# One-channel vacancy and its Friedel tail

**Target.** I treat the vacancy in aluminium as a defect in a free-electron model metal with two spin states per orbital. $\delta n(r)$ is the change in electron number density, so the displaced charge density is $-e\,\delta n$. For a spherical potential of finite range with phase shifts $\delta_l(k)$, each radial function outside the potential tends to $\sin(kr-l\pi/2+\delta_l)/(kr)$. Filling the states up to $k_F$ gives, at large $r$,

$$\delta n\simeq\frac{1}{\pi^2r^2}\sum_l(2l+1)\int_0^{k_F}\!dk\,\left[\sin^2\!\left(kr-\tfrac{l\pi}{2}+\delta_l\right)-\sin^2\!\left(kr-\tfrac{l\pi}{2}\right)\right].$$

The bracket equals $(-1)^l\sin\delta_l\,\sin(2kr+\delta_l)$. Integrating by parts, I keep the leading term from the upper limit:

$$\delta n(r)\simeq-\frac{1}{2\pi^2r^3}\sum_l(2l+1)(-1)^l\sin\delta_l\,\cos(2k_Fr+\delta_l),\qquad \delta_l=\delta_l(k_F).\tag{1}$$

**Smallest model.** I keep one scattering channel. The defect is infinitely repulsive for $r<a$ and acts on $l=0$ alone, so all other phase shifts vanish. The $s$ function is zero inside $a$ and $\sin[k(r-a)]/(kr)$ outside, hence $\delta_0=-ka$. The integral is elementary, and for $r>a$

$$\delta n(r)=\frac{1}{4\pi^2r^2}\left[\frac{\sin 2k_Fr}{r}-\frac{\sin 2k_F(r-a)}{r-a}\right].\tag{2}$$

Replacing $1/(r-a)$ by $1/r$ changes (2) by a term of order $r^{-4}$. What remains is

$$\frac{\sin 2k_Fr-\sin(2k_Fr-2k_Fa)}{4\pi^2r^3}=\frac{\sin(k_Fa)\cos(2k_Fr-k_Fa)}{2\pi^2r^3},$$

which is (1) with $\delta_0=-k_Fa$, for any $k_Fa$.

**Fixing the radius.** For $r<a$ the whole $s$ density is missing:

$$\delta n(r)=-\frac{1}{2\pi^2r^2}\left[k_F-\frac{\sin 2k_Fr}{2r}\right].$$

I integrate $4\pi r^2\delta n$ over both regions, out to a radius $\rho>a$:

$$N(\rho)=-\frac{2k_Fa}{\pi}+\frac{1}{\pi}\left[\mathrm{Si}(2k_F\rho)-\mathrm{Si}(2k_F(\rho-a))\right].$$

Both sine integrals tend to $\pi/2$, so $N(\infty)=-2k_Fa/\pi=2\delta_0/\pi$, the Friedel sum rule for this channel. I assume 3 conduction electrons per atom. The vacancy then removes an ion of charge $+3e$, and complete screening requires $N(\infty)=-3$. Therefore

$$k_Fa=\frac{3\pi}{2},\qquad \delta_0=-\frac{3\pi}{2}.$$

Now $\sin2k_F(r-a)=-\sin2k_Fr$, and (2) collapses to

$$\delta n(r)=\frac{\sin 2k_Fr}{2\pi^2r^3}\;\frac{r-a/2}{r-a}.\tag{3}$$

The general statement (1) gives the first factor. The second factor is the ratio of model to asymptote, and it tends to 1 as $r\to\infty$.

The model and its asymptote cross zero together, while the larger swings of the model shrink towards the constant amplitude of the asymptote. Plotted is $2\pi^2r^3\,\delta n$ from (3) and (1) against $k_Fr$ outside the core, at zero temperature and with $k_Fa=3\pi/2$ held fixed.

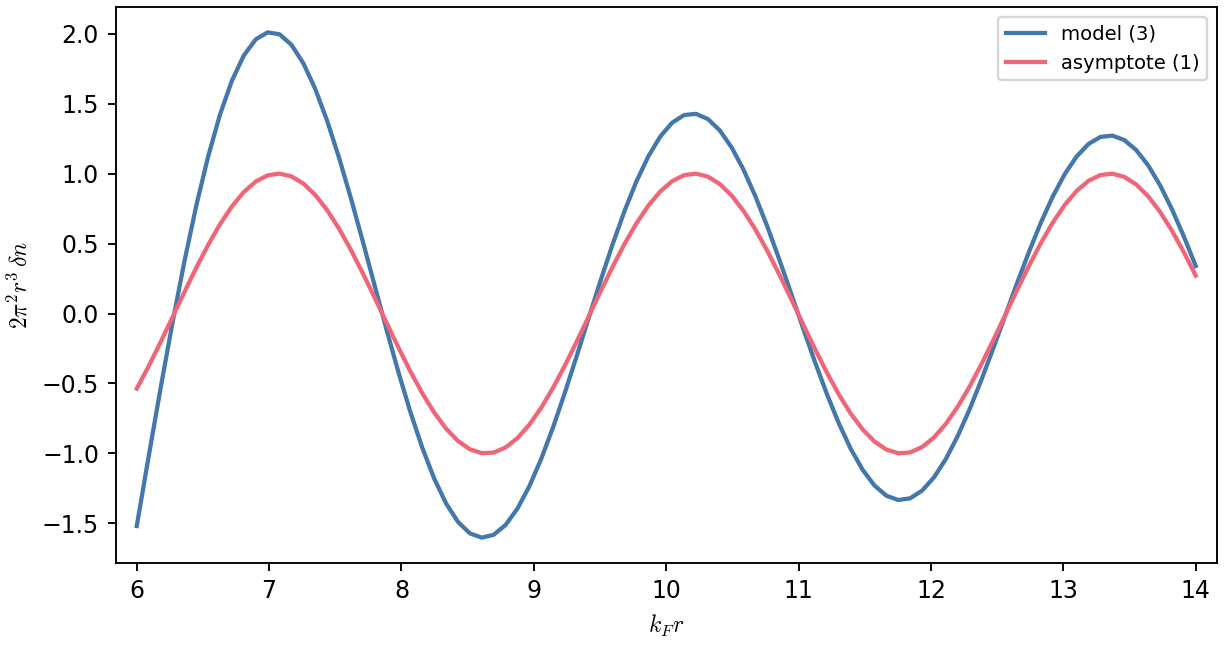

**Numbers at zero temperature.** With an assumed $k_F$ of 17.5 nm⁻¹, the core radius is 0.269 nm. I compare at $r_j=(4j+1)\pi/(4k_F)$, where $\sin2k_Fr=1$ and the model has excess electrons.

| $j$ | $r_j$ (nm) | $\delta n$ from (3) (nm⁻³) | $\delta n$ from (1) (nm⁻³) | Ratio |
|---|---|---|---|---|
| 3 | 0.583 | 0.364 | 0.255 | 1.429 |
| 15 | 2.74 | 0.00260 | 0.00247 | 1.055 |
| 75 | 13.5 | 2.08 × 10⁻⁵ | 2.06 × 10⁻⁵ | 1.010 |

**Finite temperature.** I hold the chemical potential at the Fermi energy and take $k_BT\ll E_F$. The thermal density is the zero-temperature density averaged over its upper limit with weight $-\partial f/\partial E$. I linearise that limit as $k=k_F+(E-E_F)/(\hbar v_F)$ and extend the energy integral to both infinities. An oscillation $\sin 2kr$ is then multiplied by

$$D(r)=\frac{x}{\sinh x},\qquad x=\frac{2\pi k_BT\,r}{\hbar v_F}=\frac{r}{\lambda}.$$

If $\delta_l$ is constant across the thermal window, (1) as a whole acquires the factor $D(r)$. In my model $\delta_0=-ka$ varies across the window, so the two terms of (2) are damped at different distances:

$$\delta n(r,T)=\frac{\sin2k_Fr}{4\pi^2r^2\lambda}\left[\frac{1}{\sinh(r/\lambda)}+\frac{1}{\sinh((r-a)/\lambda)}\right].\tag{4}$$

Dividing (4) by the damped form of (1) gives

$$\frac12\left[1+\frac{\sinh(r/\lambda)}{\sinh((r-a)/\lambda)}\right]\;\longrightarrow\;\frac{1+e^{a/\lambda}}{2}\qquad(r\to\infty).$$

This limit tends to 1 as $a/\lambda\to0$, which is the condition of a constant phase shift.

At 300 K, with $v_F=\hbar k_F/m$ and the free-electron mass assumed, $\lambda$ is 8.21 nm. At the last radius in the table:

- $x$ is 1.65 and the damping factor $D$ is 0.659.
- Equation (4) gives 1.38 × 10⁻⁵ nm⁻³.
- Equation (1) times $D$ gives 1.36 × 10⁻⁵ nm⁻³.
- The large-distance ratio is 1.017.

One channel thus reproduces the amplitude, the phase and the $r^{-3}$ decay of (1), and the thermal factor in the limit $a/\lambda\to0$.